Screw-symmetry selection rule for the long-period oscillating well

1. Statement

Consider a diamond-lattice crystal grown along a cubic axis z, unstrained or biaxially strained in the growth plane. Its lattice constant is a in the plane and c along z, with c = a in the cubic case. Two of its conduction valleys lie at k_z = ±k₀. Put

d = c/4,  g = 4π/c,  q₀ = g − 2k₀.  (1)

Here d is the spacing of the atomic layers and g is the shortest reciprocal-lattice vector along z, so that gd = π.

(a) Selection rule. At zero in-plane momentum a nondegenerate Bloch state has a screw wave number K, defined modulo 8π/c. It equals k_z or k_z + g, according to a sign called the screw parity of the state. A layer-averaged, spin-independent potential of wave number Q connects a state K to a state K′ only if

K′ ≡ K + Q  (mod 8π/c).  (2)

The two valleys have the same screw parity. Between them k_z is therefore conserved modulo 8π/c, whereas lattice translations require conservation modulo 4π/c.

(b) Long-period modulation. A modulation of wave number q₀, with period 2π/q₀, meets the condition set by the translations but violates (2). It gives no first-order valley coupling in the infinite crystal. In a well of finite width the resonant term is absent, and off-resonant tails of the envelope's Fourier transform remain.

(c) Lifting of the rule. An in-plane shear ε_xy allows a resonant coupling linear in both the shear and the modulation amplitude. A random alloy gives a coupling whose mean obeys the rule and whose variance, on a patch of finite in-plane area, is nonzero and inversely proportional to that area.

2. Premises and conventions

P1. One electron moves under H₀ = p²/(2mₑ) + W(r). The potential W is real, independent of spin, and has the symmetries of the set of atomic sites. The mean Ge content is included in W. The model has no spin-orbit coupling and no magnetic field.

P2. The states considered have zero in-plane crystal momentum.

P3. The valley state ψ₊ has wave vector k₀ along z, with π/c < k₀ < 2π/c, and is nondegenerate at that wave vector apart from spin. Since H₀ is real, the other valley state can be taken as ψ₋ = ψ₊*. The range of k₀ implies 0 < q₀ < 2k₀ < g.

P4. The perturbation V is layer-averaged and independent of spin. It is either a function of z alone, or a sum of identical spherical potentials on the atomic sites, with a strength that depends on the layer alone.

P5. In a well the two states are Ψ± = F(z)ψ±, with a fixed real envelope obeying ∫F² dz = 1. They are treated as a degenerate orthonormal pair. The coupling is the first-order matrix element of V, and any valley coupling due to the confining potential is not counted in it.

Angle brackets ⟨…⟩ denote the average over x and y at fixed z. Bloch functions are normalised so that |ψ|² has mean 1 over the crystal. Strains are tensor components, so ε_xy is half the engineering shear. For a potential V(z) the valley coupling is

Δ = ∫F²(z) V(z) ρ(z) dz,  ρ(z) = ⟨ψ₊*ψ₋⟩.  (3)

The two diagonal elements of V are equal because |Ψ₊| = |Ψ₋|. The eigenvalues of the matrix of V in this pair therefore differ by E_v = 2|Δ|, which is the splitting that V produces.

3. The screw operation

Write a position as (m₁a/4, m₂a/4, m₃c/4). The diamond lattice consists of two sets of sites:

A: m₁, m₂, m₃ all even, with m₁ + m₂ + m₃ ≡ 0 (mod 4);
B: m₁, m₂, m₃ all odd, with m₁ + m₂ + m₃ ≡ 3 (mod 4).

Layer l is the set of sites with m₃ = l, at height z_l = ld. Even layers hold A sites and odd layers hold B sites, with 2/a² sites per unit area in each. Define

s: (m₁, m₂, m₃) → (1 − m₂, 1 + m₁, 1 + m₃).  (4)

This is a quarter turn about the vertical line x = 0, y = a/4, combined with a rise by d. It preserves distances for any ratio c/a, because it mixes x with y and these have the same scale.

The map s changes the parity of all three integers and changes their sum by 3 − 2m₂. For an A site m₂ is even, so the sum goes from 0 to 3 modulo 4, and the image is a B site. For a B site m₂ is odd, so the sum goes from 3 to 0 modulo 4, and the image is an A site. Thus s is a symmetry of the biaxially strained crystal, and it carries each layer onto the next.

Three more symmetries are needed:

M: (m₁, m₂, m₃) → (m₂, m₁, m₃), a mirror;
C₂: (m₁, m₂, m₃) → (−m₁, −m₂, m₃), a half turn;
T: (m₁, m₂, m₃) → (m₁, m₂ + 2, m₃ + 2), a lattice translation.

Each keeps the parities and keeps the sum modulo 4. For C₂ this holds because m₁ + m₂ is even on every site. Applying (4) twice gives (−m₁, 2 − m₂, m₃ + 2). Applying M, then s, then M gives (1 + m₂, 1 − m₁, 1 + m₃), which is also the result of C₂ followed by s. With the right-hand factor acting first,

s² = TC₂,  MsM = sC₂.  (5)

4. The screw wave number

Let ψ be a nondegenerate Bloch state with wave vector k along z. The maps s, M and C₂ leave H₀ unchanged, and their rotational parts leave this wave vector unchanged. Each therefore turns ψ into a state of the same energy and wave vector, which must be a multiple of ψ:

ψ(sr) = σψ(r),  ψ(Mr) = μψ(r),  ψ(C₂r) = ζψ(r).

Since M² is the identity, μ² = 1. The second relation in (5) then gives σ = σζ, so ζ = 1. Bloch's theorem gives ψ(Tr) = exp(ikc/2)ψ(r), and the first relation in (5) becomes σ² = exp(2ikd). Hence

σ = η exp(ikd),  η = ±1.  (6)

The sign η is the screw parity, with k taken between −2π/c and 2π/c. A band of the fully symmetric type Δ₁ has η = +1.

Define K by σ = exp(iKd). This fixes K modulo 2π/d = 8π/c. Because exp(igd) = −1, one has K = k for η = +1 and K = k + g for η = −1.

Complex conjugation of ψ₊(sr) = σψ₊(r) shows that ψ₋ has the eigenvalue σ* = η exp(−ik₀d). The two valleys thus have the same η, and their screw wave numbers differ by 2k₀ modulo 8π/c for either value of η.

5. Proof of the selection rule

Take two states ψ and ψ′ with eigenvalues σ and σ′, and form P(z) = ⟨ψ′*ψ⟩. By P2 the product ψ′*ψ is periodic in the plane. The map s carries the plane at height z rigidly onto the plane at z + d, and a rigid motion does not change the average of a periodic function. Therefore

P(z + d) = σ′*σ P(z) = exp[i(K − K′)d] P(z).  (7)

It follows that P(z) exp[−i(K − K′)z] has period d. Its Fourier series contains the multiples of 2π/d, which is twice g, so

P(z) = Σ_j P_j exp[i(K − K′ + 2jg)z],  (8)

with j running over the integers. The matrix element of exp(iQz) per unit volume is the mean of exp(iQz)P(z) over z. This mean vanishes unless Q + K − K′ + 2jg = 0 for some j, which is condition (2).

For the second form in P4 write V = Σ_l v_l W_l(r), where W_l is the sum of the atomic potentials of layer l and v_l is their strength. Since s carries layer l onto layer l + 1, one has W_(l+1)(sr) = W_l(r). Let h_l be the integral of ψ′*W_lψ per unit area. Changing the integration variable from r to sr gives h_(l+1) = σ′*σ h_l. The matrix element of V is then

h₀ Σ_l v_l exp[i(K − K′)ld].

For v_l proportional to exp(iQld) this is a geometric series. Its mean per layer vanishes unless (Q + K − K′)d is a multiple of 2π, which is again (2). The rule thus holds when the potential has atomic structure within the layers. This proves (a).

6. The long-period modulation

Apply the argument of section 5 to the valley pair, first with the translation T in place of s. It gives ρ(z + 2d) = exp(−4ik₀d)ρ(z), and so

ρ(z) = Σ_n B_n exp[i(ng − 2k₀)z].  (9)

The term n = 0 can be matched by a potential of wave number 2k₀, the short-period modulation. The term n = 1 varies as exp(iq₀z) and can be matched by a potential of wave number q₀, the long-period modulation. Translations place no restriction on either coefficient.

The screw operation adds the condition ρ(z + d) = exp(−2ik₀d)ρ(z). A shift by d multiplies term n of (9) by (−1)ⁿ exp(−2ik₀d). Comparing coefficients gives (−1)ⁿB_n = B_n, that is,

B_n = 0 for every odd n.  (10)

In particular B₁ = 0. Nor can the wave number q₀ match a term of even n: these terms have wave numbers of magnitude at least 2k₀, and q₀ < 2k₀ by P3. A modulation V₀ cos(q₀z) therefore has no matrix element between the valleys of the infinite crystal.

The state that the modulation does reach follows from (2). The component exp(−iq₀z) takes the crystal momentum −k₀ to k₀ − g, which is equivalent to k₀. The screw wave number of the resulting state differs from that of ψ₊ by g. This state has the crystal momentum of the other valley and the opposite screw parity, so it belongs to other bands.

A simple function displays the cancellation in B₁. With X = 2πx/a, Y = 2πy/a and Z = 2πz/c, let

f± = cos X cos Y cos Z ± sin X sin Y sin Z.

Both functions have the periodicity of the lattice. The map s sends (X, Y, Z) to (π/2 − Y, π/2 + X, π/2 + Z) and interchanges the two products, so f₊ is even under s and f₋ is odd. For the unnormalised function ψ₊ = exp(ik₀z)(1 + αf₊ + βf₋), with α and β real,

ρ(z) exp(2ik₀z) = 1 + (α + β)² cos²Z/4 + (α − β)² sin²Z/4
= 1 + (α² + β²)/4 + (αβ/2) cos gz.

Hence B₁ = αβ/4. With definite screw parity β = 0, and the cos²Z term, peaked on the even layers, and the sin²Z term, peaked on the odd layers, add to a constant. An admixture of the opposite parity unbalances them.

The rule also restricts higher orders in the infinite crystal. Multiplication by exp(±iqz) shifts K by ±q, and H₀ conserves K. A term of order ν in V₀ cos qz thus changes K by a multiple of q of magnitude at most νq. Among the numbers congruent to 2k₀ modulo 8π/c, the one of smallest magnitude is 2k₀ itself. No order ν < 2k₀/q can couple the valleys.

7. A well of finite width

Let V = V₀ cos qz with V₀ > 0 and 0 < q < 2k₀, and define the form factor

Φ(p) = ∫F²(z) exp(−ipz) dz,  Φ(0) = 1.

Inserting (9) into (3) and writing the cosine as two exponentials gives

Δ = (V₀/2) Σ_n B_n [Φ(2k₀ − ng − q) + Φ(2k₀ − ng + q)].  (11)

For q near q₀ the second term with n = 1 has an argument near zero. This is the resonant term,

Δ_res = (V₀/2) B₁ Φ(q − q₀).  (12)

By (10) it vanishes for every envelope and every q. A phase added to the cosine would multiply the two terms in (11) by phase factors and leave this conclusion unchanged. The surviving terms have even n, and their arguments have magnitude at least 2k₀ − q.

Take the envelope F² = (2/L) sin²(πz/L) for 0 < z < L, and zero outside. Writing it as [1 − cos(2πz/L)]/L and integrating the three exponentials gives, with y = pL/2,

Φ(p) = exp(−iy) sin y [1/y − y/(y² − π²)]
= exp(−iy) π² sin y/[y(π² − y²)].  (13)

For large |y| the magnitude is bounded by a quantity that falls as |y|⁻³. At fixed q each surviving term of (11) is therefore bounded by a quantity that falls as L⁻³, whereas Φ(q − q₀) equals 1 at resonance for every L. This completes the proof of (b).

8. Which strains lift the rule

Describe a further strained crystal in coordinates that follow the strain, so that the lattice translations keep their coordinates. The expansion (9) then still holds.

Consider a shear ε = ε_xy. A quarter turn reverses the sign of the product xy. The map s therefore carries the crystal with shear ε, including any relative displacement of its sublattices, into the crystal with shear −ε. The two have equal energies at each k along z, so the valley position has no shift linear in ε.

Fix the phase of ψ₊(r; ε) by making its overlap with the unsheared state real and positive. Then ψ₊(sr; ε) = σψ₊(r; −ε), and the comparison of coefficients that led to (10) now gives

B_n(−ε) = (−1)ⁿ B_n(ε).  (14)

The even coefficients are even functions of the shear and the odd coefficients are odd functions. A term in B₁ linear in ε_xy is allowed, and through (12) it gives a coupling proportional to V₀ε_xy. Section 9 shows in a model that its coefficient is nonzero.

The shears ε_xz and ε_yz both change sign under C₂, which leaves layer averages unchanged. By the same argument every B_n is even under their joint reversal, so they give no term linear in strain.

Unequal normal strains, ε_xx ≠ ε_yy, destroy the screw symmetry but keep the rule. The operation sM sends (m₁, m₂, m₃) to (1 − m₁, 1 + m₂, 1 + m₃). It is a glide reflection that does not mix x with y, so it remains a symmetry. It raises each layer by d and its square is T. Its eigenvalues therefore have the form (6), and the proof of (10) goes through with sM in place of s. Among the six strain components, ε_xy is thus the one that can lift the rule in linear order.

9. A layer model with shear

To obtain magnitudes, take a model with one amplitude ψ_l per layer, on which s acts as the shift l → l + 1. Let t₁ and t₂ be the hopping energies to the first and second neighbouring layers.

The upward bonds from an even layer point along (1, 1, 1) and (−1, −1, 1), and those from an odd layer along (1, −1, 1) and (−1, 1, 1). Without relative displacement of the sublattices, a shear changes the squared length of a bond b to first order by 4ε_xy b_x b_y, which alternates in sign from layer to layer. The hopping between layers l and l + 1 is accordingly taken as t₁ + (−1)ˡδ, with δ = Dε_xy and D an assumed deformation energy. The shortest vectors to the second layer have b_x b_y = 0, and t₂ is left unchanged. The Hamiltonian without the modulation is

(Hψ)_l = t₁(ψ_(l+1) + ψ_(l−1)) + t₂(ψ_(l+2) + ψ_(l−2)) + δ(−1)ˡ(ψ_(l+1) − ψ_(l−1)).  (15)

For δ = 0 the eigenstates are exp(iθl), with θ = Kd and energy E(θ) = 2t₁ cos θ + 2t₂ cos 2θ. Put θ₀ = k₀d and choose t₂ > 0 and t₁ = −4t₂ cos θ₀. Using cos 2θ = 2cos²θ − 1,

E(θ) − E(θ₀) = 4t₂(cos θ − cos θ₀)²,  (16)

which has its minima at ±θ₀. The curvature there is 8t₂ sin²θ₀, and it defines the longitudinal mass through ħ²/m* = d²E″(θ₀). The state θ₀ + π has the crystal momentum of the valley and the opposite screw parity. Let E_p be its energy above the valley. From (16),

t₂ = ħ²/(8m*d² sin²θ₀),  E_p = 16t₂ cos²θ₀.  (17)

The shear term in (15) turns exp(iθ₀l) into 2iδ sin θ₀ exp[i(θ₀ + π)l]. It turns exp[i(θ₀ + π)l] into −2iδ sin θ₀ exp(iθ₀l). These two waves therefore form a closed pair. With energies measured from E(θ₀), their matrix has the rows (0, −2iδ sin θ₀) and (2iδ sin θ₀, E_p).

Insert the vector (cos χ, −i sin χ). The first row gives the eigenvalue −2δ sin θ₀ tan χ, and the second gives E_p − 2δ sin θ₀ cot χ. Equating them and using cot χ − tan χ = 2 cot 2χ gives the lower state,

ψ₊,l = exp(iθ₀l)[cos χ − i(−1)ˡ sin χ],  tan 2χ = 4δ sin θ₀/E_p,  (18)

with |χ| < π/4. The pair density on layer l is the square of its complex conjugate:

ρ_l = exp(−2iθ₀l)[cos 2χ + i(−1)ˡ sin 2χ].  (19)

Since (−1)ˡ = exp(igz_l), this has the form (9). For a density concentrated on the layers, every even n has B_n = cos 2χ and every odd n has B_n = i sin 2χ. These values obey (14), and they reduce to (10) at zero shear.

For a well of width L = Nd, the integral (3) becomes

Δ = Σ_l w_l V_l ρ_l,  w_l = (2/N) sin²(πl/N),  (20)

where l runs from 1 to N − 1 and V_l is the potential on layer l. For V_l = V₀ cos(qld), the resonant term (12) gives the splitting

E_v = V₀ |sin 2χ| |Φ(q − q₀)|.  (21)

To first order in the shear, sin 2χ = 4Dε_xy sin θ₀/E_p. The coupling thus takes two steps: the modulation carries one valley to the state of opposite parity at energy E_p, and the shear carries that state to the other valley.

10. Alloy disorder

Let each site of layer l hold a Ge atom, independently of the others, with probability

ξ_l = ξ₀[1 + cos(qld)].

In the layer model let a Ge atom raise the energy of its site by an assumed amount U. A given configuration violates P4, because the potential differs from site to site within a layer.

Take a patch of area A with periodic boundaries, which has N_s = (2/a²)A sites per layer. A state of zero in-plane momentum has equal weight on these sites. Its matrix element is therefore (20) with V_l = U(ξ′_l − ξ₀), where ξ′_l is the actual Ge fraction of the layer.

The mean of ξ′_l is ξ_l. The mean coupling is thus that of the layer-averaged modulation with V₀ = Uξ₀, and it obeys the rule.

The fraction ξ′_l has the binomial variance ξ_l(1 − ξ_l)/N_s, and different layers are independent. Also |ρ_l| = 1 by (19). The variance Γ², defined as the mean squared modulus of the deviation of Δ from its mean, is therefore

Γ² = (U²/N_s) Σ_l w_l² ξ_l(1 − ξ_l).  (22)

This is proportional to 1/A through N_s, and for finite A it is positive whenever some layer in the well has 0 < ξ_l < 1. For a well that spans several periods, each of several layers, replacing ξ_l(1 − ξ_l) by its average over a period, ξ₀ − 3ξ₀²/2, and using Σ_l w_l² = (3/2)/N, gives

Γ² ≈ 3U²(ξ₀ − 3ξ₀²/2)/(2NN_s).  (23)

The random layer fractions have Fourier components at all wave numbers, including 2k₀, and that component couples the valleys through B₀ without any shear. Together with sections 8 and 9 this proves (c).

11. Numerical illustration

Take a model Si well of N = 80 layer spacings, with a Ge oscillation of period 1.7 nm and mean fraction ξ₀ = 5 %, under purely biaxial strain. The assumed parameters are:

unstrained lattice constant: 0.543 nm
in-plane strain: ε∥ = 1 %
valley position: k₀c/(2π) = 0.84
longitudinal mass: m* = 0.9 mₑ
Ge site energy: U = 0.6 eV
patch area: A = 1000 nm²

The results below belong to this model.

For the elastic constants of the well take the compiled Si values C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018). Zero stress along z means C₁₁ε_zz + 2C₁₂ε∥ = 0, so ε_zz = −0.772 %. The strained constants are a = 0.5484 nm and c = 0.5388 nm, and the well width is L = 10.8 nm.

Equation (1) gives g = 23.32 nm⁻¹, 2k₀ = 19.59 nm⁻¹ and q₀ = 3.732 nm⁻¹. The long period is 2π/q₀ = 1.68 nm, and the short period is π/k₀ = 0.321 nm.

The imposed oscillation has q = 3.696 nm⁻¹ and amplitude V₀ = Uξ₀ = 30 meV. By (13), |Φ(q − q₀)| = 0.998, so the oscillation is resonant to within one per cent in the form factor. A coefficient B₁ of unit modulus would give a splitting of 29.9 meV.

With purely biaxial strain B₁ = 0. The layer sum (20) gives

E_v = 3.0 × 10⁻⁴ meV,

a fraction 1.0 × 10⁻⁵ of V₀. The off-resonant terms of (11), those with even n, sum to the same value. In the infinite crystal no order of perturbation theory below 2k₀/q = 5.30 couples the valleys.

Now add an assumed shear ε_xy = 0.1 %, with an assumed D = 7 eV. Equation (17) gives t₂ = 0.622 eV and E_p = 0.615 eV, and t₁ = −0.618 eV. From (18) and (19), |B₁| = 0.0440. The resonant term (21) gives

E_v = 1.32 meV,

and the full sum (20) gives 1.32 meV.

The first-order treatment can be compared with a diagonalisation of (15) plus the modulation. A ring of 50 layers, closed with a change of sign of the amplitude, admits both valley wave numbers and a whole number of periods at q = q₀. Without shear its two lowest levels are degenerate to numerical precision. With the shear above they are split by 1.32 meV, against the first-order value V₀|B₁| = 1.32 meV.

Finally, remove the shear and let the Ge atoms be placed at random. Equation (22) gives a root-mean-square random contribution 2Γ = 0.433 meV, and (23) gives 0.433 meV. The layer-averaged oscillation in the biaxially strained well thus contributes less than a hundredth of the splitting that either the assumed shear or the alloy disorder produces.

The valley splitting E_v of this well is plotted against the shear ε_xy, with N = 80, the period of 1.7 nm, V₀ = 30 meV and D = 7 eV held fixed. As the shear goes to zero the resonant term (21) vanishes, and the full sum (20) levels off at the off-resonant value of 3.0 × 10⁻⁴ meV. At larger shear the sum follows the resonant term, nearly in proportion to ε_xy, and it passes the random-alloy contribution 2Γ of a patch with A = 1000 nm² near ε_xy = 0.033 %.

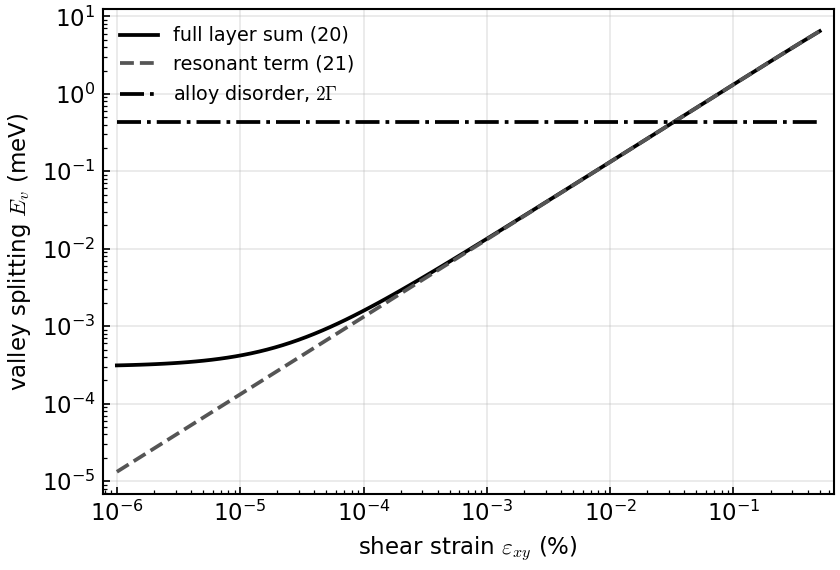

